# Static capture: acid yield against generator loading

An absorbed photon leaves on average $N$ immobile thermalised electrons, each of which reacts if any acid generator lies within a distance $R$. For generators placed at random with number density $c$, with protons available and without depletion, the mean number of acid molecules per absorbed photon is

$$Y=N\left[1-\exp\left(-\frac{4\pi R^3c}{3}\right)\right].\tag{1}$$

The sphere of radius $R$ around an electron is called its capture sphere. Its volume is $v=4\pi R^3/3$, and $x=cv$ is the dimensionless loading.

## Beside the statement: five premises

1. **Static electrons.** An absorbed photon leaves $n$ thermalised electrons at fixed positions. The number $n$ may vary from photon to photon. Its mean $N$ is finite and does not depend on $c$.
2. **Random generators.** The generators are $M$ fixed points, placed uniformly in a volume $V$, independently of one another and of the number and positions of the electrons. The capture spheres lie inside $V$, and we take $M,V\to\infty$ at fixed $c=M/V$.
3. **Sharp capture.** An electron with at least one generator in its sphere reacts with one of them and is used up. An electron with an empty sphere makes no acid.
4. **Available protons.** Each reaction releases one anion, which receives a proton and counts as one acid molecule. No other route to acid is included.
5. **No depletion.** Each electron meets the original set of generators, as though earlier reactions had removed none.

For a diphenyliodonium salt in poly(methyl methacrylate), PMMA, the model takes the reaction of premises 3 and 4 to be

$$\mathrm{Ph_2I^+X^-}+e^-\to\mathrm{PhI}+\mathrm{Ph}^{\bullet}+\mathrm{X^-},\qquad \mathrm{X^-}+\mathrm{H^+}\to\mathrm{HX},$$

where Ph is phenyl, $\mathrm{X^-}$ is the anion, and the proton is taken to come from the ionised polymer.

## Beside the exponential: the chance of an empty sphere

Fix the position of one electron. By premise 2, knowing this position tells us nothing about the generators. Each of them therefore lies in the capture sphere with probability $v/V=x/M$, independently of the others. The probability of finding $k$ generators there is binomial:

$$\binom{M}{k}\left(\frac{x}{M}\right)^k\left(1-\frac{x}{M}\right)^{M-k}
=\frac{x^k}{k!}\,\frac{M(M-1)\cdots(M-k+1)}{M^k}\left(1-\frac{x}{M}\right)^{-k}\left(1-\frac{x}{M}\right)^{M}.$$

Let $M\to\infty$ at fixed $k$ and $x$. The second and third factors on the right tend to 1. The last tends to $e^{-x}$, because $M\ln(1-x/M)\to-x$. What remains is the Poisson distribution,

$$P_k=\frac{x^k}{k!}\,e^{-x}.\tag{2}$$

The shape of the region played no part in this argument. Any fixed region of volume $u$ is thus empty with probability

$$P_{\mathrm{empty}}(u)=e^{-cu}.\tag{3}$$

## Beside "any generator": one electron reacts once

The mean number of generators in the sphere is

$$\sum_{k\ge1}kP_k=x\,e^{-x}\sum_{k\ge1}\frac{x^{k-1}}{(k-1)!}=x.$$

By premise 3, however, a sphere holding $k$ generators gives $\min(k,1)$ reactions. The quantity to average is this minimum, and its mean is the capture probability

$$p=\sum_{k\ge1}P_k=1-P_0=1-e^{-x}.\tag{4}$$

The difference $x-p=\sum_{k\ge2}(k-1)P_k$ counts the surplus generators in spheres that already hold one. Which generator the electron chooses does not enter Eq. (4).

The same probability follows from the distance to the nearest generator. That distance exceeds $r$ when the sphere of radius $r$ is empty, which by Eq. (3) has probability $\exp(-4\pi cr^3/3)$. Minus the derivative of this probability is the probability density of the distance,

$$h(r)=4\pi cr^2\exp\left(-\frac{4\pi cr^3}{3}\right).$$

Capture means that the nearest generator lies within $R$. The substitution $t=4\pi cr^3/3$ gives $\int_0^R h\,dr=\int_0^x e^{-t}\,dt=p$.

## Beside the factor N: the electrons need not be independent

Two capture spheres whose centres are a distance $d\le2R$ apart overlap in two equal caps. Slicing a cap into discs gives the overlap volume

$$w(d)=2\int_{d/2}^{R}\pi(R^2-z^2)\,dz=v\left(1-\frac{3d}{4R}+\frac{d^3}{16R^3}\right),\tag{5}$$

and $w=0$ for $d>2R$. The two spheres together fill a volume $2v-w$, so both are empty with probability $e^{-2x}e^{cw}$. For $w>0$ this exceeds the product $e^{-2x}$ of the separate probabilities. The fates of neighbouring electrons are therefore correlated.

The mean is unaffected by this correlation. Let $I_i$ equal 1 if the sphere of electron $i$ holds a generator and 0 otherwise. By premises 3 to 5, the number of acid molecules made by one photon is $A=I_1+\dots+I_n$. Hold $n$ and all electron positions fixed, and average over the generators. Each $I_i$ has mean $p$ by Eq. (4). The mean of a sum is the sum of the means whether or not the terms are independent, so $A$ has mean $np$.

This value does not contain the electron positions, so averaging over them changes nothing. Averaging over $n$ finally gives

$$Y=Np=N\left(1-e^{-x}\right),$$

which is Eq. (1). The nature of the primary particle was not used. Under the same premises, Eq. (1) gives the yield per incident electron of an electron beam when $N$ is counted per incident electron.

## Beside "saturation": what levels off, and why

At fixed $N$ and $R$,

$$\frac{dY}{dc}=Nv\,e^{-x}.$$

The slope is positive and falls with loading. Its factor $e^{-x}$ is the fraction of electrons whose spheres are still empty, and these are the electrons that an added generator can serve. As $x\to\infty$, $Y\to N$. Since premise 5 keeps every generator available, the plateau is set by the supply of electrons.

For low loading, integrate $1-t\le e^{-t}\le1$ from $0$ to $x$ and multiply by $N$:

$$Nx\left(1-\frac{x}{2}\right)\le Y\le Nx.$$

The yield thus falls short of the linear law $Nx=Nvc$ by a fraction of at most $x/2$. Half the plateau is reached when $e^{-x}=1/2$, that is, at

$$c_{1/2}=\frac{3\ln2}{4\pi R^3}.\tag{6}$$

The initial slope fixes the product $Nv$ and cannot separate its factors. Two yields, at loadings $c$ and $2c$, do separate them. Since $1-e^{-2x}=(1-e^{-x})(1+e^{-x})$, their ratio is

$$G=\frac{Y(2c)}{Y(c)}=1+e^{-x},\tag{7}$$

and solving for the parameters gives $R^3=-3\ln(G-1)/(4\pi c)$ and $N=Y(c)/(2-G)$.

## Beside "at random": the density alone does not fix the yield

Two changes to premise 2 shift the yield in opposite directions at the same $c$.

First let the generators sit in point-like groups of $b>1$, with the groups placed at random. An electron now needs a group within its sphere. The groups have density $c/b$, so Eq. (4) becomes $p=1-e^{-x/b}$, which is smaller than $1-e^{-x}$.

Next put single generators on a simple cubic lattice of spacing $c^{-1/3}\ge2R$, which means $x\le\pi/6$, and let each electron's position be uniformly distributed. Spheres of radius $R$ drawn around the generators do not overlap, so they cover a fraction $cv$ of space. Then $p=x$, which is larger than $1-e^{-x}$.

## Beside "without depletion": a bound on what premise 5 omits

Drop premise 5, so that each reaction removes one generator. Two electrons of the same photon can now compete, however low the dose. If they sit at the same point, they make $\min(k,2)$ acid molecules, with mean

$$P_1+2(1-P_0-P_1)=2p-xe^{-x}.$$

As $x\to0$ this tends to half of the value $2p$ given by premise 5. A low dose is therefore not sufficient for Eq. (1), and the spacing of the electrons must enter the condition.

**One electron.** Let the electrons react one after another, in an order independent of the generator positions. Let $q_i$ be the probability that electron $i$ reacts, at fixed electron positions. It cannot react if its sphere was empty from the start, so $q_i\le p$.

Let $u_i$ be the volume of the part of its sphere that lies outside all earlier spheres. No earlier electron can have removed a generator from this part, so Eq. (3) gives $q_i\ge1-e^{-cu_i}$. The function $1-e^{-cu}$ is concave and vanishes at $u=0$. On $0\le u\le v$ it therefore lies on or above its chord $pu/v$. The volume covered by earlier spheres is at most the sum of the separate overlaps, so $u_i\ge v-\sum_{j<i}w(d_{ij})$, where $d_{ij}$ is the distance between electrons $i$ and $j$. Together these inequalities give

$$p\left[1-\frac1v\sum_{j<i}w(d_{ij})\right]\le q_i\le p.\tag{8}$$

To average Eq. (8) we need the integral of the overlap over all separations. From Eq. (5),

$$\int_0^{2R}4\pi s^2w(s)\,ds=4\pi R^3v\left(\frac83-3+\frac23\right)=v^2.\tag{9}$$

**Electrons of the same photon.** Assume that every photon gives the same whole number $N$ of electrons. Place them independently about the absorption point, with a Gaussian distribution of standard deviation $\sigma$ along each Cartesian axis. The separation of two of them is then Gaussian with variance $2\sigma^2$ per axis, and its probability density is at most $(4\pi\sigma^2)^{-3/2}$. By Eq. (9), their mean overlap is at most $v^2(4\pi\sigma^2)^{-3/2}$. There are $N(N-1)/2$ pairs per photon, or $(N-1)/2$ per electron.

**Electrons of other photons.** Assume that the absorption points are independent and uniform, with number density $\nu$ at the end of the exposure. Around a given electron, the electrons of other photons have uniform mean density $N\nu$. By Eq. (9), their overlaps with its sphere add up to $N\nu v^2$ on average. The condition $j<i$ counts each pair once, which leaves $N\nu v^2/2$ per electron.

**The bound.** Insert both contributions in Eq. (8) and sum over the electrons. The yield per photon with depletion, $Y_{\mathrm{dep}}$, averaged over the exposure, satisfies

$$(1-\varepsilon)\,Y\le Y_{\mathrm{dep}}\le Y,\qquad
\varepsilon=\frac{(N-1)\,v}{2\,(4\pi\sigma^2)^{3/2}}+\frac{N\nu v}{2}.\tag{10}$$

Under these assumptions, $\varepsilon\ll1$ is a sufficient condition for neglecting depletion, and it does not depend on $c$.

## Beside the numbers: a model of diphenyliodonium triflate in PMMA

Take a generator of formula mass $m_g$ = 430.2 amu. The assumed model parameters are $N$ = 4 electrons per absorbed photon, a capture radius $R$ = 1.5 nm, and a film density $\rho$ = 1.2 g/cm³ at every loading. All results below belong to this model.

The capture volume is $v$ = 14.1 nm³. If the salt makes up a fraction $\phi$ of the total film mass, its number density is $c=\phi\rho/m_g$, and Eq. (1) gives the following yields per absorbed photon.

| $\phi$ (%) | $c$ (nm⁻³) | $x$ | Yield $Y$ | Linear law $Nx$ |
|---|---|---|---|---|
| 1 | 0.0168 | 0.237 | 0.846 | 0.950 |
| 5 | 0.0840 | 1.19 | 2.78 | 4.75 |
| 10 | 0.168 | 2.37 | 3.63 | 9.50 |
| 20 | 0.336 | 4.75 | 3.97 | 19.0 |

By Eq. (6), half the plateau is reached at $c_{1/2}$ = 0.0490 nm⁻³, a mass fraction of 2.92 %. At a mass fraction of 5 % a sphere holds on average more than one generator, yet 30.5 % of the spheres are empty. Doubling this loading multiplies the yield by $G$ = 1.31, in accordance with Eq. (7).

For the depletion bound, assume a spread $\sigma$ = 3 nm and take an exposure that leaves $\nu$ = 0.0005 absorbed photons per nm³. The two terms of Eq. (10) are 0.0176 for electrons of the same photon and 0.0141 for those of other photons, so depletion lowers the yield by at most 3.18 %. At a mass fraction of 5 %, the model's mean yield with depletion thus lies between 2.69 and 2.78 acid molecules per absorbed photon.

The yield per absorbed photon is plotted against the mass fraction $\phi$ for $N$ = 4, $R$ = 1.5 nm and $\rho$ = 1.2 g/cm³. Equation (1) starts along the linear law $Nx$, reaches half the plateau at 2.92 % and then levels off towards $N$. The lower bound of Eq. (10), for the same $\sigma$ and $\nu$ as above, stays 3.18 % below it at every loading, whereas placing the generators in groups of $b=2$ lowers the yield by more than this over the whole range shown.

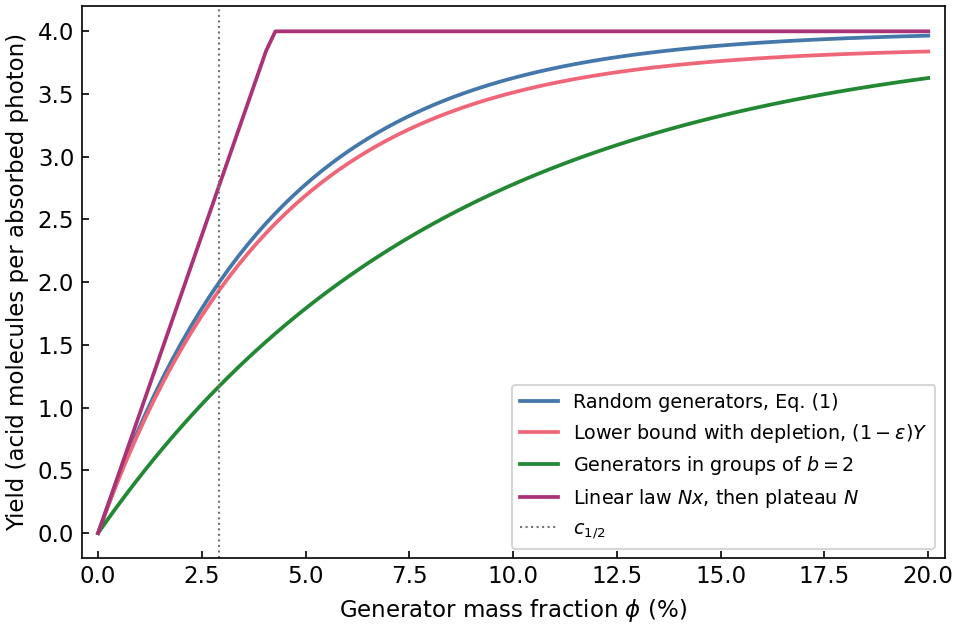

